CRITICAL THICKNESS FOR SUPERCOUPLING: COMMENTS IN THE MARGIN

Conventions. An undoped semiconductor film fills 0 ≤ x ≤ t between a front gate insulator at x = 0 and a back insulator at x = t. The field F > 0 points from front to back and is uniform, so the potential is ψ(x) = ψ₀ − Fx; the charge of the carriers is left out of Poisson's equation. Electrons and holes are in equilibrium with one Fermi level, and ψ is measured so that n = p = n_i where ψ = 0. Carriers are classical, without size quantisation. Boltzmann statistics hold up to Comment 6.

With q > 0 the elementary charge, V_T = kT/q is the thermal voltage, λ = V_T/F is a length, and u = t/λ. N_n and N_p are the electrons and holes per unit area, counted through the whole film.

COMMENT 1. Why a sheet is a surface density times λ

Problem. Express N_n by the electron density n₀ at the front surface, and N_p by the hole density p_t at the back surface.

Solution. Boltzmann statistics give n = n_i exp(ψ/V_T) and p = n_i exp(−ψ/V_T). Inserting ψ = ψ₀ − Fx,

n(x) = n₀ exp(−x/λ), p(x) = p_t exp(−(t − x)/λ).

Electrons gather at the front, where ψ is highest, and holes at the back. Integration from 0 to t gives

N_n = n₀ λ (1 − e^(−u)), N_p = p_t λ (1 − e^(−u)).

The short form N_n = n₀λ drops e^(−u), which is the ratio of the electron densities at the two surfaces.

COMMENT 2. Where the Fermi level goes

Problem. Show that the product N_n N_p depends on t and F, but not on ψ₀.

Solution. The surface densities are n₀ = n_i exp(ψ₀/V_T) and p_t = n_i exp(−ψ₀/V_T + u). In their product ψ₀ cancels: n₀ p_t = n_i² e^u. This exceeds n_i² because the two densities are taken at different places, a potential difference Ft apart. Therefore

N_n N_p = (n_i λ)² e^u (1 − e^(−u))² = 4 (n_i λ)² sinh²(u/2).

Call the right side P(t). A change of ψ₀ at fixed F multiplies one sheet by a factor and divides the other by the same factor.

COMMENT 3. What "coexist" has to mean

Problem. Both carriers are present at every thickness, so coexistence needs a threshold. Call the front inverted if N_n ≥ A and the back accumulated if N_p ≥ B. Find the smallest thickness t* at which both can hold at field F.

Solution. Necessity: if both hold, then P(t) ≥ AB. Since P increases with t, this means t ≥ t*, where P(t*) = AB. Sufficiency: if t ≥ t*, choose ψ₀ so that N_n = A; then N_p = P(t)/A ≥ B.

With Λ = √(AB)/(n_i λ), the condition P(t*) = AB reads 2 sinh(t*/2λ) = Λ, so

t* = 2λ asinh(Λ/2).

To reach the logarithm, write asinh(Λ/2) = ln[Λ/2 + √(Λ²/4 + 1)]. The square root lies between Λ/2 and Λ/2 + 1/Λ, so the bracket lies between Λ and Λ + 1/Λ. Hence

0 < asinh(Λ/2) − ln Λ < 1/Λ².

For Λ ≫ 1 the result is

t* = 2λ ln Λ = (V_T/F) ln[ A B F² / (n_i V_T)² ],

and the thickness lost by this step is less than 2λ/Λ².

COMMENT 4. What disappears below t*, and how fast

Problem. (a) The front is held at N_n = A in a film with t < t*. How many holes remain at the back? (b) For t > t*, over what range of ψ₀ are both thresholds met at fixed F?

Solution. (a) From N_p = P(t)/A and AB = P(t*),

N_p/B = sinh²(t/2λ) / sinh²(t*/2λ).

If t and t* are both much larger than λ, this becomes N_p/B = exp(−(t* − t)/λ). The holes do not vanish at t*. Their sheet falls below its threshold, by a factor e for each λ of missing thickness.

(b) Both thresholds are met while A ≤ N_n ≤ P(t)/B. Since N_n is proportional to exp(ψ₀/V_T), the range of ψ₀ has the width

Δψ₀ = V_T ln[P(t)/(AB)] = 2V_T ln[ sinh(t/2λ) / sinh(t*/2λ) ].

For t and t* much larger than λ this is F(t − t*). The range closes at t = t*.

COMMENT 5. Why one field is enough

Problem. Define the back-accumulation plateau as the set of bias points with N_n = A and N_p ≥ B. A bias sweep changes F. Show that a film thinner than t*(F) has no such point at any lower field either.

Solution. Put y = Λ/2 = cF, with c = √(AB)/(2 n_i V_T). Then t* = 2V_T c · asinh(y)/y. The derivative of asinh(y)/y is g(y)/y², where

g(y) = y/√(1 + y²) − asinh y.

Here g(0) = 0 and g′(y) = −y²/(1 + y²)^(3/2) < 0, so g is negative for y > 0. Thus t* decreases as F increases. If t < t*(F), then t < t*(F′) for every F′ < F, and the plateau is absent for all fields from zero up to F. In a statement about a sweep, F is therefore the largest field of the sweep.

COMMENT 6. Where the band gap comes in

Problem. Rewrite the logarithmic result with the band gap E_g and find when t* equals E_g/(qF).

Solution. Let N_c and N_v be the effective densities of states, so that n_i² = N_c N_v exp(−E_g/kT). Insertion gives

t* = [E_g + kT(η_n + η_p)]/(qF), η_n = ln[A/(N_c λ)], η_p = ln[B/(N_v λ)].

By Comment 1, A/λ and B/λ are the surface densities at threshold, with e^(−u) dropped. So η_n kT is the height of the Fermi level above the conduction band edge at the front, and η_p kT is its depth below the valence band edge at the back. The thickness equals E_g/(qF) when η_n + η_p = 0, that is, when AB/λ² = N_c N_v. Smaller thresholds make t* smaller than this, larger ones make it larger.

COMMENT 7. When a surface becomes degenerate

Problem. Boltzmann statistics require η_n and η_p to be well below zero. Replace them by Fermi–Dirac statistics for parabolic bands.

Solution. The band edges rise along x by qFx. With η_n = (E_F − E_c(0))/kT and η_p = (E_v(t) − E_F)/kT, the Fermi level cancels in the sum:

η_n + η_p = (E_v(t) − E_c(0))/kT = (qFt − E_g)/kT.

The thickness formula of Comment 6 is therefore a statement about band edges and survives the change of statistics. What changes is the link between η and the sheet. Define

F_j(η) = [1/Γ(j+1)] ∫₀^∞ ε^j dε / (1 + e^(ε−η)).

The local density is n(x) = N_c F_{1/2}(η_n − x/λ). Since F_{3/2} has the derivative F_{1/2}, integration over the film gives

N_n = N_c λ [F_{3/2}(η_n) − F_{3/2}(η_n − u)].

Dropping the far-end term, as in Comment 6, the thresholds fix η_n and η_p through

F_{3/2}(η_n) = A/(N_c λ), F_{3/2}(η_p) = B/(N_v λ).

Because 1/(1 + e^(ε−η)) < e^(η−ε), F_{3/2}(η) < e^η. Each η is then larger than its Boltzmann logarithm, and so is t*.

COMMENT 8. An In₀.₅₃Ga₀.₄₇As film

Problem. Take a model In₀.₅₃Ga₀.₄₇As film at 300 K and F = 5 × 10⁵ V/cm. Its parameters are assumed: E_g = 0.75 eV, N_c = 2 × 10¹⁷ cm⁻³, N_v = 8 × 10¹⁸ cm⁻³ and relative permittivity 14. Find t* for a low threshold A = B = 10⁹ cm⁻² and for a high one, A = B = 10¹¹ cm⁻². What happens in a film of 10 nm?

Solution. The scales are V_T = 25.9 mV, λ = 0.517 nm, n_i = 6.34 × 10¹¹ cm⁻³ and E_g/(qF) = 15.0 nm.

Low threshold. The surface densities divided by N_c and N_v are 0.0967 and 0.00242, both below one tenth, and Boltzmann statistics are used. The logarithmic formula gives

t* = 10.7 nm.

The Fermi–Dirac conditions of Comment 7 raise this by 0.009 nm. The low threshold puts t* below E_g/(qF), as Comment 6 requires for η_n + η_p < 0.

A film of 11 nm is thicker than t*. By Comment 4 it meets both thresholds over a range of ψ₀ that is F(t − t*) = 16 mV wide. A film of 10 nm is thinner than t*. With N_n held at the threshold it contains N_p = 2.7 × 10⁸ cm⁻², short of the required 10⁹ cm⁻².

High threshold. Now A/(N_c λ) = 9.67, which is above one, so the front is degenerate. Solving the two conditions of Comment 7 gives η_n = 3.39 and η_p = −1.38, hence

t* = 16.0 nm.

The Boltzmann formula would give 15.4 nm, which is smaller, as the inequality in Comment 7 demands.

The critical thickness t* of the model film is plotted against the common threshold A = B, at T = 300 K and F = 5 × 10⁵ V/cm, with Boltzmann and with Fermi–Dirac statistics. The two curves nearly coincide at low thresholds and separate as the front becomes degenerate. Both rise through E_g/(qF), the Fermi–Dirac curve at the lower threshold.

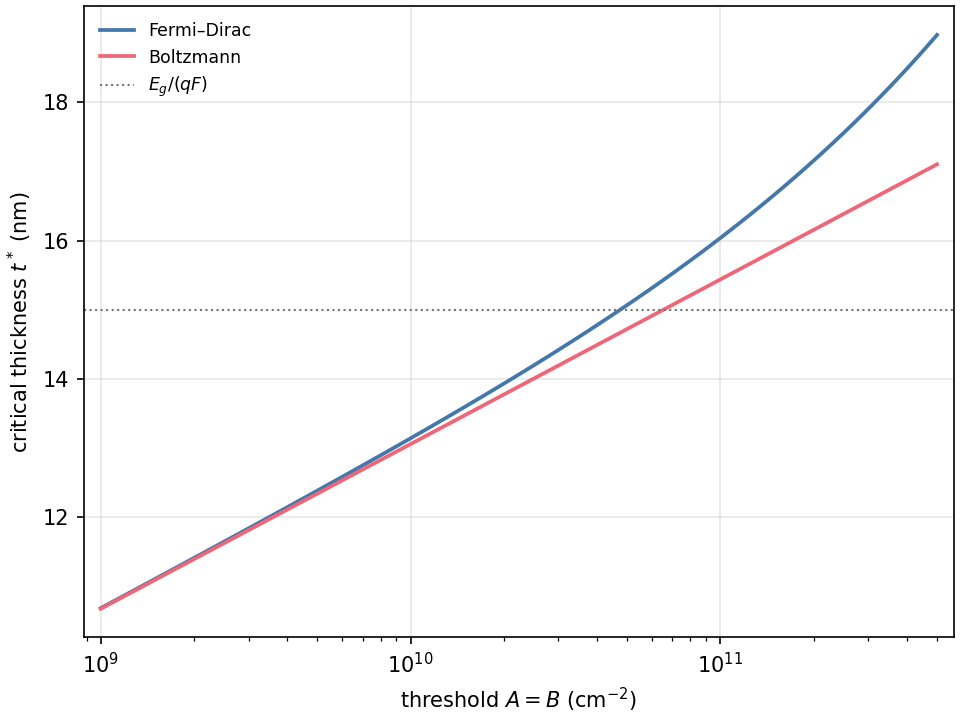

In the 10 nm film with N_n held at the high threshold, the band-edge relation gives η_p = (qFt − E_g)/kT − η_n = −13.1. The hole sheet is then N_vλ F_{3/2}(η_p) = 8.8 × 10⁵ cm⁻², against a threshold of 10¹¹ cm⁻².

The uniform field can be checked with Gauss's law. A sheet N changes the field across itself by qN/ε, where ε is the permittivity of the film. At the high threshold this is 2.6 percent of F.

Answer. At F = 5 × 10⁵ V/cm the critical thickness of the model film is 10.7 nm for the low threshold and 16.0 nm for the high one. The film of 10 nm lies below both, so at this field it cannot hold an inverted front and an accumulated back together under either definition.